\section{Residual errors at a force threshold}

A geometry optimisation stops when the forces fall below a threshold, and so returns a geometry that is displaced from the minimum. We determine how this displacement, the excess energy and the error of a vibrational frequency depend on the residual force. The first derivation inverts a Taylor series about the minimum. The second treats the stopped geometry as an equilibrium under an external load and integrates the response to that load.

\subsection{Conventions and statement}

Let $E$ be the potential energy of $N$ atoms as a function of their Cartesian coordinates $\mathbf R$, and let $\mathbf R_*$ be a local minimum. At the geometry where the optimiser stops, the force on atom $i$ is $\mathbf F_i=-\partial E/\partial\mathbf R_i$, and the stopping test is applied to the largest atomic force norm, $f_{\max}=\max_i|\mathbf F_i|$. Each error is the value at the stopped geometry minus the value at the minimum: $\delta\mathbf R=\mathbf R-\mathbf R_*$ and $\delta E=E(\mathbf R)-E(\mathbf R_*)$.

Rigid translations and rotations that leave $E$ unchanged are removed as follows. We superpose the stopped geometry on $\mathbf R_*$ by the rigid motion that minimises $|\delta\mathbf R|$, which alters neither the energy nor the force norms. Stationarity of the distance makes $\delta\mathbf R$ orthogonal to the infinitesimal rigid motions of $\mathbf R_*$. Call the space of such displacements $S$, and regard $E$ as a function of $\mathbf d\in S$, with the minimum at $\mathbf d=0$. Its Hessian on $S$ is $\mathsf H(\mathbf d)$. We take $\mathsf H\equiv\mathsf H(0)$ to be positive definite, with smallest eigenvalue $\lambda_{\min}$. The gradient $\mathbf g$ at the stopped geometry is the projection of the full gradient on $S$, and a projection does not increase a norm, so
\begin{equation}
|\mathbf g|^2\le\sum_{i=1}^{N}|\mathbf F_i|^2\le Nf_{\max}^2 .
\label{eq:gnorm}
\end{equation}

For the frequency we consider a diatomic molecule with reduced mass $\mu$ and potential $V(x)$, where $x$ is the bond length minus its equilibrium value. The optimiser stops at $x=\delta x$, and we write
\begin{equation}
G=V'(\delta x),\qquad \kappa=V''(0),\qquad f_3=V'''(0).
\end{equation}
Near the minimum, $G>0$ describes a stretched bond. The frequency assigned to the stopped geometry is the harmonic one, $\omega=\sqrt{V''(\delta x)/\mu}$, and its error is $\delta\omega=\omega-\omega_0$, with $\omega_0=\sqrt{\kappa/\mu}$. A Morse bond of depth $D$ and range parameter $a$ has
\begin{equation}
V(x)=D\left(1-e^{-ax}\right)^2 .
\label{eq:morse}
\end{equation}

With $\simeq$ denoting equality of the leading terms as the residual gradient tends to zero, the results to be derived are
\begin{equation}
\delta\mathbf R\simeq\mathsf H^{-1}\mathbf g,\qquad
\delta E\simeq\tfrac12\,\mathbf g\cdot\mathsf H^{-1}\mathbf g\le\frac{Nf_{\max}^2}{2\lambda_{\min}},
\label{eq:main}
\end{equation}
and
\begin{equation}
\frac{\delta\omega}{\omega_0}\simeq\frac{f_3\,\delta x}{2\kappa},\qquad
\left.\frac{\delta\omega}{\omega_0}\right|_{\text{Morse}}\simeq-\frac{3a}{2}\,\frac{G}{\kappa}.
\label{eq:mainfreq}
\end{equation}
The energy error is of second order in the residual gradient. The geometry error is of first order, and so is the frequency error when $f_3\ne0$.

\subsection{First derivation: inversion of the Taylor series}

\paragraph{Geometry.}
Let $E$ have continuous derivatives up to the fourth order, and let $T$ be the symmetric tensor of its third derivatives at the minimum. We write $T[\mathbf d,\mathbf d,\mathbf d]=\sum_{jkl}T_{jkl}d_jd_kd_l$, and $T[\mathbf d,\mathbf d]$ for the vector with components $\sum_{kl}T_{jkl}d_kd_l$. The gradient vanishes at the minimum, so Taylor's theorem gives
\begin{align}
\delta E&=\tfrac12\,\delta\mathbf R\cdot\mathsf H\,\delta\mathbf R+\tfrac16\,T[\delta\mathbf R,\delta\mathbf R,\delta\mathbf R]+O(|\delta\mathbf R|^4),
\label{eq:taylorE}\\
\mathbf g&=\mathsf H\,\delta\mathbf R+\tfrac12\,T[\delta\mathbf R,\delta\mathbf R]+O(|\delta\mathbf R|^3).
\label{eq:taylorg}
\end{align}
The first term of Eq.~\eqref{eq:taylorg} has a norm of at least $\lambda_{\min}|\delta\mathbf R|$. In a small enough neighbourhood of the minimum the remaining terms have a norm below half of this, and the triangle inequality gives $|\delta\mathbf R|\le2|\mathbf g|/\lambda_{\min}$. For a stopped geometry in that neighbourhood, a remainder of a given order in $\delta\mathbf R$ is therefore of the same order in $\mathbf g$.

Multiply Eq.~\eqref{eq:taylorg} by $\mathsf H^{-1}$ and define $\mathbf d_1=\mathsf H^{-1}\mathbf g$. Then $\delta\mathbf R=\mathbf d_1+O(|\mathbf g|^2)$, and inserting this in the quadratic term yields
\begin{equation}
\delta\mathbf R=\mathbf d_1-\tfrac12\,\mathsf H^{-1}T[\mathbf d_1,\mathbf d_1]+O(|\mathbf g|^3).
\label{eq:inverse}
\end{equation}
The leading term is the first relation of Eq.~\eqref{eq:main}.

\paragraph{Energy.}
Substitute Eq.~\eqref{eq:inverse} into Eq.~\eqref{eq:taylorE}. Through third order the quadratic form becomes $\tfrac12\mathbf d_1\cdot\mathsf H\mathbf d_1-\tfrac12T[\mathbf d_1,\mathbf d_1,\mathbf d_1]$, and the cubic term adds $\tfrac16T[\mathbf d_1,\mathbf d_1,\mathbf d_1]$. Hence
\begin{equation}
\delta E=\tfrac12\,\mathbf g\cdot\mathsf H^{-1}\mathbf g-\tfrac13\,T[\mathbf d_1,\mathbf d_1,\mathbf d_1]+O(|\mathbf g|^4).
\label{eq:energyseries}
\end{equation}
Let $g_n$ be the components of $\mathbf g$ along orthonormal eigenvectors of $\mathsf H$, with eigenvalues $\lambda_n\ge\lambda_{\min}$. With Eq.~\eqref{eq:gnorm},
\begin{equation}
\tfrac12\,\mathbf g\cdot\mathsf H^{-1}\mathbf g=\sum_n\frac{g_n^2}{2\lambda_n}\le\frac{|\mathbf g|^2}{2\lambda_{\min}}\le\frac{Nf_{\max}^2}{2\lambda_{\min}},
\label{eq:spectral}
\end{equation}
which completes Eq.~\eqref{eq:main}. In the same way $|\mathbf d_1|^2=\sum_ng_n^2/\lambda_n^2$ gives $|\mathbf d_1|\le\sqrt N f_{\max}/\lambda_{\min}$. Both inequalities in Eq.~\eqref{eq:spectral} become equalities when the full gradient lies along a softest mode and all atoms carry the same force norm.

A diatomic molecule meets these conditions. An extension $x$ moves the two atoms by $\mp x/2$ along the axis, so $|\mathbf d|^2=x^2/2$ and $\tfrac12\kappa x^2=\tfrac12(2\kappa)|\mathbf d|^2$. The single eigenvalue on $S$ is $\lambda_{\min}=2\kappa$. Each atom carries a force of norm $|G|$, and the right side of Eq.~\eqref{eq:spectral} is $G^2/\lambda_{\min}=G^2/(2\kappa)$. Applied directly to $V(x)$, Eqs.~\eqref{eq:inverse} and \eqref{eq:energyseries} read
\begin{equation}
\delta x=\frac{G}{\kappa}-\frac{f_3G^2}{2\kappa^3}+O(G^3),\qquad
\delta E=\frac{G^2}{2\kappa}-\frac{f_3G^3}{3\kappa^3}+O(G^4),
\label{eq:bondseries}
\end{equation}
and the leading energy term equals the bound.

The size of a system enters the bound through $\lambda_{\min}$ as well as through $N$. Take a model chain of $N$ atoms that move along a line, joined to their neighbours and to two fixed walls by springs of stiffness $k$, with the same residual gradient $f$ on every atom. The equations $k(2d_i-d_{i-1}-d_{i+1})=f$, with $d_0=d_{N+1}=0$, have the solution $d_i=fi(N+1-i)/(2k)$. The softest eigenvector has components $\sin[\pi i/(N+1)]$. Thus
\begin{equation}
\delta E=\frac f2\sum_{i=1}^Nd_i=\frac{N(N+1)(N+2)f^2}{24k},\qquad
\lambda_{\min}=4k\sin^2\frac{\pi}{2(N+1)} .
\end{equation}
At a fixed threshold this energy error grows as $N^3$, and its ratio to the bound tends to $\pi^2/12$ as $N\to\infty$.

\paragraph{Frequency.}
The curvature, unlike the energy, has a term linear in the displacement: $V''(\delta x)=\kappa+f_3\,\delta x+O(\delta x^2)$. Expanding the square root in $\omega/\omega_0=\sqrt{V''(\delta x)/\kappa}$ and using Eq.~\eqref{eq:bondseries}, we obtain
\begin{equation}
\frac{\delta\omega}{\omega_0}=\frac{f_3\,\delta x}{2\kappa}+O(\delta x^2)=\frac{f_3G}{2\kappa^2}+O(G^2).
\label{eq:freqseries}
\end{equation}
The reduced mass cancels from this relative error. The Morse potential expands as $V=D(a^2x^2-a^3x^3)+O(x^4)$, so that $\kappa=2Da^2$ and $f_3=-6Da^3=-3a\kappa$. In terms of the dimensionless gradient $u=aG/\kappa$, Eqs.~\eqref{eq:bondseries} and \eqref{eq:freqseries} become
\begin{equation}
\begin{aligned}
a\,\delta x&=u+\tfrac32u^2+O(u^3),\\
\delta E&=Du^2\left[1+2u+O(u^2)\right],\\
\delta\omega/\omega_0&=-\tfrac32u+O(u^2).
\end{aligned}
\label{eq:morseseries}
\end{equation}
The last line completes Eq.~\eqref{eq:mainfreq}. A stretched Morse bond gives too low a frequency and a compressed one too high a frequency.

\subsection{Second derivation: work done by an external load}

\paragraph{The loaded equilibrium.}
Apply a constant external force $\mathbf p\in S$, so that the potential energy becomes
\begin{equation}
\Phi(\mathbf d)=E(\mathbf d)-\mathbf p\cdot\mathbf d .
\end{equation}
Its stationary points satisfy $\nabla E(\mathbf d)=\mathbf p$. The minimum of $E$ is the equilibrium for $\mathbf p=0$, and the stopped geometry is an equilibrium for $\mathbf p=\mathbf g$. We pass from one to the other by raising the load.

Suppose that on the closed ball $|\mathbf d|\le\rho$ the Hessian is continuous and all its eigenvalues are at least $m>0$. Suppose also that the stopped geometry lies in this ball and that $|\mathbf g|<m\rho$. Integrating the Hessian along a radius gives $\mathbf d\cdot\nabla E\ge m|\mathbf d|^2$. For any load with $|\mathbf p|<m\rho$ we then have, on the surface of the ball,
\begin{equation}
\mathbf d\cdot\nabla\Phi\ge m\rho^2-|\mathbf p|\,\rho>0 .
\end{equation}
Since $\Phi$ increases outwards there, its minimum over the ball lies in the interior. Since $\Phi$ is strictly convex, that minimum is its unique stationary point in the ball. Each such load therefore defines one equilibrium $\mathbf d(\mathbf p)$, with $\mathbf d(0)=0$ and $\mathbf d(\mathbf g)=\delta\mathbf R$.

By the implicit function theorem $\mathbf d(\mathbf p)$ is continuously differentiable. Differentiating $\nabla E(\mathbf d(\mathbf p))=\mathbf p$ gives the compliance matrix
\begin{equation}
\mathsf C(\mathbf p)\equiv\frac{\partial\mathbf d}{\partial\mathbf p}=\mathsf H(\mathbf d(\mathbf p))^{-1}.
\end{equation}

\paragraph{Geometry and energy.}
Raise the load along $\mathbf p=t\mathbf g$, with $t$ running from $0$ to $1$. In a step $dt$ the atoms move by $\mathsf C(t\mathbf g)\mathbf g\,dt$. Because $\nabla E=t\mathbf g$ along the path, $E$ increases by the work of the load, which is the scalar product of $t\mathbf g$ with this step. Summing the steps gives
\begin{equation}
\delta\mathbf R=\int_0^1\mathsf C(t\mathbf g)\,\mathbf g\,dt,\qquad
\delta E=\int_0^1t\;\mathbf g\cdot\mathsf C(t\mathbf g)\,\mathbf g\,dt .
\label{eq:work}
\end{equation}
These identities hold at finite $\mathbf g$. The energy contains two factors of $\mathbf g$, one from the load and one from the distance through which it acts.

Let $\lambda_*$ be the smallest Hessian eigenvalue met along the path, so that $m\le\lambda_*\le\lambda_{\min}$. The spectral norm of $\mathsf C$ on the path is at most $1/\lambda_*$. With $\int_0^1t\,dt=\tfrac12$ and Eq.~\eqref{eq:gnorm}, it follows that
\begin{equation}
|\delta\mathbf R|\le\frac{\sqrt N f_{\max}}{\lambda_*},\qquad
\delta E\le\frac{Nf_{\max}^2}{2\lambda_*}.
\label{eq:finitebound}
\end{equation}
To extract the leading terms, let $\eta$ be the largest spectral norm of $\mathsf C(t\mathbf g)-\mathsf H^{-1}$ on the path. Subtracting from Eq.~\eqref{eq:work} the same integrals with the constant compliance $\mathsf C(0)=\mathsf H^{-1}$ gives
\begin{equation}
\left|\delta\mathbf R-\mathsf H^{-1}\mathbf g\right|\le\eta\,|\mathbf g|,\qquad
\left|\delta E-\tfrac12\,\mathbf g\cdot\mathsf H^{-1}\mathbf g\right|\le\tfrac12\,\eta\,|\mathbf g|^2 .
\label{eq:eta}
\end{equation}
As $\mathbf g\to0$ the path shrinks to the minimum, and continuity gives $\eta\to0$ and $\lambda_*\to\lambda_{\min}$. The bound on the work integral, taken with the constant compliance, is $Nf_{\max}^2/(2\lambda_{\min})$. This proves Eq.~\eqref{eq:main}. Since $\mathsf C(\mathbf g)$ differs from $\mathsf H^{-1}$ by at most $\eta$, the Hessian at the stopped geometry may replace $\mathsf H$ in the leading terms.

\paragraph{Frequency.}
For the bond, the load is a pair of opposite forces $p$ along the axis, and the loaded potential is $V(x)-px$. The load term is linear in $x$ and leaves the curvature unchanged. The frequency assigned to the stopped geometry is therefore the frequency of small oscillations about the loaded equilibrium at $p=G$. With the scalar compliance $\chi=dx/dp$, differentiating $V'(x(p))=p$ once and then again gives
\begin{equation}
V''\chi=1,\qquad V'''\chi^2+V''\frac{d\chi}{dp}=0,
\end{equation}
where $V'''$ is taken to be continuous. The first relation means $\omega^2=1/(\mu\chi)$, and the second gives $d\chi/dp=-V'''\chi^3$. Hence $d\ln\omega/dp=-(2\chi)^{-1}d\chi/dp=\tfrac12V'''\chi^2$, and
\begin{equation}
\ln\frac{\omega}{\omega_0}=\frac12\int_0^GV'''(x(p))\,\chi(p)^2\,dp .
\label{eq:logfreq}
\end{equation}
As $G\to0$ the integrand tends to $f_3/\kappa^2$, so $\delta\omega/\omega_0\simeq f_3G/(2\kappa^2)$. With $\delta x=\int_0^G\chi\,dp\simeq G/\kappa$, this is the first relation of Eq.~\eqref{eq:mainfreq}.

\paragraph{The Morse bond at finite load.}
For Eq.~\eqref{eq:morse} the loaded equilibrium can be found in closed form. With $y=e^{-ax}$, the condition $V'=G$ becomes the quadratic equation
\begin{equation}
y(1-y)=u,\qquad u=\frac{G}{2Da},
\label{eq:quadratic}
\end{equation}
whose roots for $u<\tfrac14$ are $y=(1\pm s)/2$, with $s=\sqrt{1-4u}$. The upper sign gives $y=1$ at zero load and is the branch that starts at the minimum. On it $1-y=(1-s)/2=2u/(1+s)$, so
\begin{equation}
\delta x=-\frac1a\ln\frac{1+s}{2},\qquad
\delta E=Du^2\left(\frac{2}{1+s}\right)^2 .
\label{eq:closed}
\end{equation}
Using $ds/du=-2/s$, we find the compliance $\chi=1/[Da^2s(1+s)]$. At zero load $s=1$, which identifies $\kappa=1/\chi(0)=2Da^2$. Therefore $u=aG/\kappa$, as in the first derivation, and $Du^2=G^2/(2\kappa)$. The frequency follows from $\omega^2=1/(\mu\chi)$:
\begin{equation}
\frac{\omega}{\omega_0}=\sqrt{\frac{s(1+s)}{2}},\qquad
\frac{d\ln\omega}{du}=-\frac{1+2s}{s^2(1+s)} .
\label{eq:closedfreq}
\end{equation}
At $s=1$ the derivative is $-\tfrac32$. This gives the Morse relation of Eq.~\eqref{eq:mainfreq} without use of $f_3$.

The Hessian eigenvalue on $S$ is $2/\chi=\kappa s(1+s)$, and it decreases as the load increases. For a stretched bond $\lambda_*$ is thus its value at the end of the path. Since $0<s<1$ in this case, Eq.~\eqref{eq:closed} gives
\begin{equation}
\frac{G^2}{2\kappa}<\delta E<\frac{G^2}{\kappa s(1+s)},\qquad 0<u<\tfrac14 .
\label{eq:sandwich}
\end{equation}
The upper limit is the bound of Eq.~\eqref{eq:finitebound}, and the lower limit is the bound of Eq.~\eqref{eq:spectral} on the quadratic term. For a compressed bond $s>1$ and $\lambda_*=2\kappa$, and $\delta E$ lies below $G^2/(2\kappa)$.

How large may the residual gradient be before the leading terms fail? The figure compares them with the closed forms, Eqs.~\eqref{eq:closed} and \eqref{eq:closedfreq}, for a stretched Morse bond, whose scaled errors $a\,\delta x$, $|\delta\omega|/\omega_0$ and $\delta E/D$ depend on $u$ alone. At small $u$ the geometry and frequency errors follow lines of slope 1 on the logarithmic axes and the energy error a line of slope 2; all three rise well above their leading terms only as $u$ approaches $\tfrac14$, where the curvature of the bond vanishes.

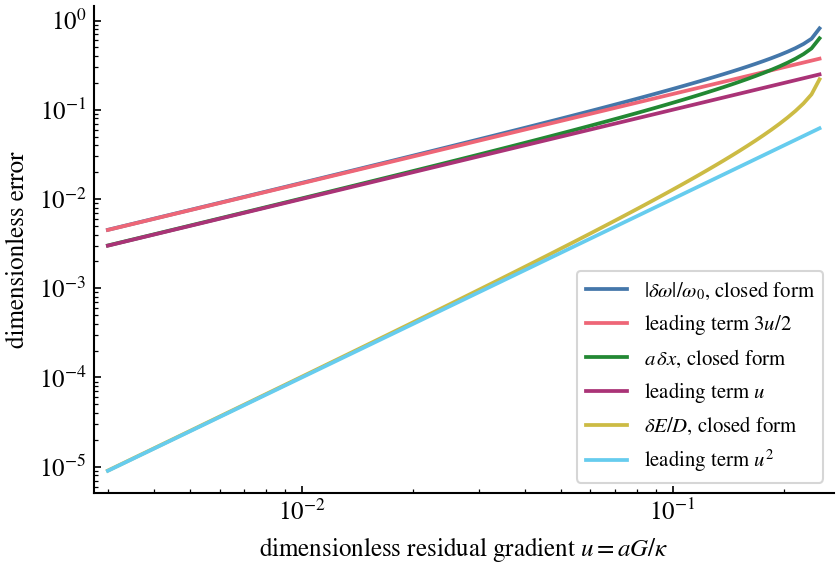

\subsection{A Morse model of H$_2$}

We model the process gas H$_2$ by a Morse bond with the assumed parameters $D=0.17$ hartree and $a=1.0$ bohr$^{-1}$; the numbers that follow belong to this model. Each atom has a mass of $1.008$ amu, and $\mu$ is half of that. Then $\kappa=0.340$ hartree/bohr$^2$, and the harmonic wavenumber is $\tilde\nu_0=\omega_0/(2\pi c)=4222$ cm$^{-1}$, with $c$ the speed of light.

Let the optimiser stop right at a threshold of $f_{\max}=4.5 \times 10^{-4}$ hartree/bohr, so that $|u|=0.00132$. The table compares the leading terms, Eqs.~\eqref{eq:main} and \eqref{eq:mainfreq}, with the closed forms, Eqs.~\eqref{eq:closed} and \eqref{eq:closedfreq}. For $G=-f_{\max}$ the leading terms of $\delta x$ and $\delta\tilde\nu$ change sign and that of $\delta E$ stays the same.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Leading term & Closed form & Closed form\\
 & $G=+f_{\max}$ & $G=+f_{\max}$ & $G=-f_{\max}$\\
\hline
$\delta x$ (bohr) & $0.001324$ & $0.001326$ & $-0.001321$\\
$\delta E$ (hartree) & $2.978 \times 10^{-7}$ & $2.986 \times 10^{-7}$ & $2.970 \times 10^{-7}$\\
$\delta\tilde\nu$ (cm$^{-1}$) & $-8.382$ & $-8.394$ & $8.370$\\
\hline
\end{tabular}
\end{center}

The leading terms agree with the closed forms to better than one per cent. For the stretched bond the upper limit in Eq.~\eqref{eq:sandwich} is $2.990 \times 10^{-7}$ hartree.

The difference in order carries over to the harmonic zero-point energy $\hbar\omega/2$, whose error is $\delta E_{\mathrm{zp}}\simeq-\tfrac34\hbar\omega_0u$. Consequently
\begin{equation}
\frac{|\delta E_{\mathrm{zp}}|}{\delta E}\simeq\frac{3\hbar\omega_0}{4D|u|},
\end{equation}
which grows as the threshold is tightened. In the model the zero-point energy is wrong by $0.520$ meV and the potential energy by $0.00810$ meV, a ratio of $64$. Solving Eq.~\eqref{eq:mainfreq} for the force gives the threshold that corresponds to a prescribed wavenumber error,
\begin{equation}
f_{\max}\simeq\frac{2\kappa}{3a}\,\frac{|\delta\tilde\nu|}{\tilde\nu_0}.
\end{equation}
For $|\delta\tilde\nu|=1$ cm$^{-1}$ it is $5.4 \times 10^{-5}$ hartree/bohr.

\subsection{What each route assumes}

\paragraph{Premises common to both.}
The Hessian at the minimum is positive definite once the rigid motions are removed. The orders in the gradient depend on this premise: for $V=bx^4/4$ with $b>0$ and $G>0$, one has $\delta x=(G/b)^{1/3}$ and $\delta E=G^{4/3}/(4b^{1/3})$.

The forces are the derivatives of the same function $E$ whose minimum is sought. If each computed atomic force differs from that derivative by a vector of norm at most $\epsilon$, the triangle inequality shows that the bounds hold with the computed $f_{\max}$ replaced by $f_{\max}+\epsilon$.

The stopped geometry lies near the minimum in question, which the force test does not guarantee. For $0<u<\tfrac14$, Eq.~\eqref{eq:quadratic} has the second solution $y=(1-s)/2$. In the model it meets the same threshold at an extension of $6.63$ bohr, with an energy of $0.997\,D$ above the minimum.

The frequency is that of a single bond, computed from the curvature at the stopped geometry. Its error is measured from the harmonic frequency at the minimum.

\paragraph{The series route.}
This route assumes four continuous derivatives, and a gradient small enough for the linear term of Eq.~\eqref{eq:taylorg} to dominate. Its data are $\mathsf H$ and $T$ at one point, the minimum. From them it gives the leading errors and the next terms in geometry and energy, with their signs. Its statements are asymptotic, because the constants in the remainders are left undetermined. In particular, Eq.~\eqref{eq:spectral} bounds the quadratic term of $\delta E$; by Eq.~\eqref{eq:sandwich}, the full energy error of a stretched Morse bond exceeds that bound.

\paragraph{The load route.}
This route needs less smoothness: two continuous derivatives for geometry and energy, and three for the frequency. In exchange it needs information over a region, namely a positive lower bound $m$ on the Hessian in a ball that contains the stopped geometry, together with $|\mathbf g|<m\rho$. For the Morse bond the explicit branch with $u<\tfrac14$ takes the place of this condition. The route then gives the identities \eqref{eq:work} and \eqref{eq:logfreq} and the bounds \eqref{eq:finitebound} at a finite threshold. Those bounds contain $\lambda_*$, the least curvature along the whole loading path, which tends to the $\lambda_{\min}$ of the series route as the residual gradient tends to zero.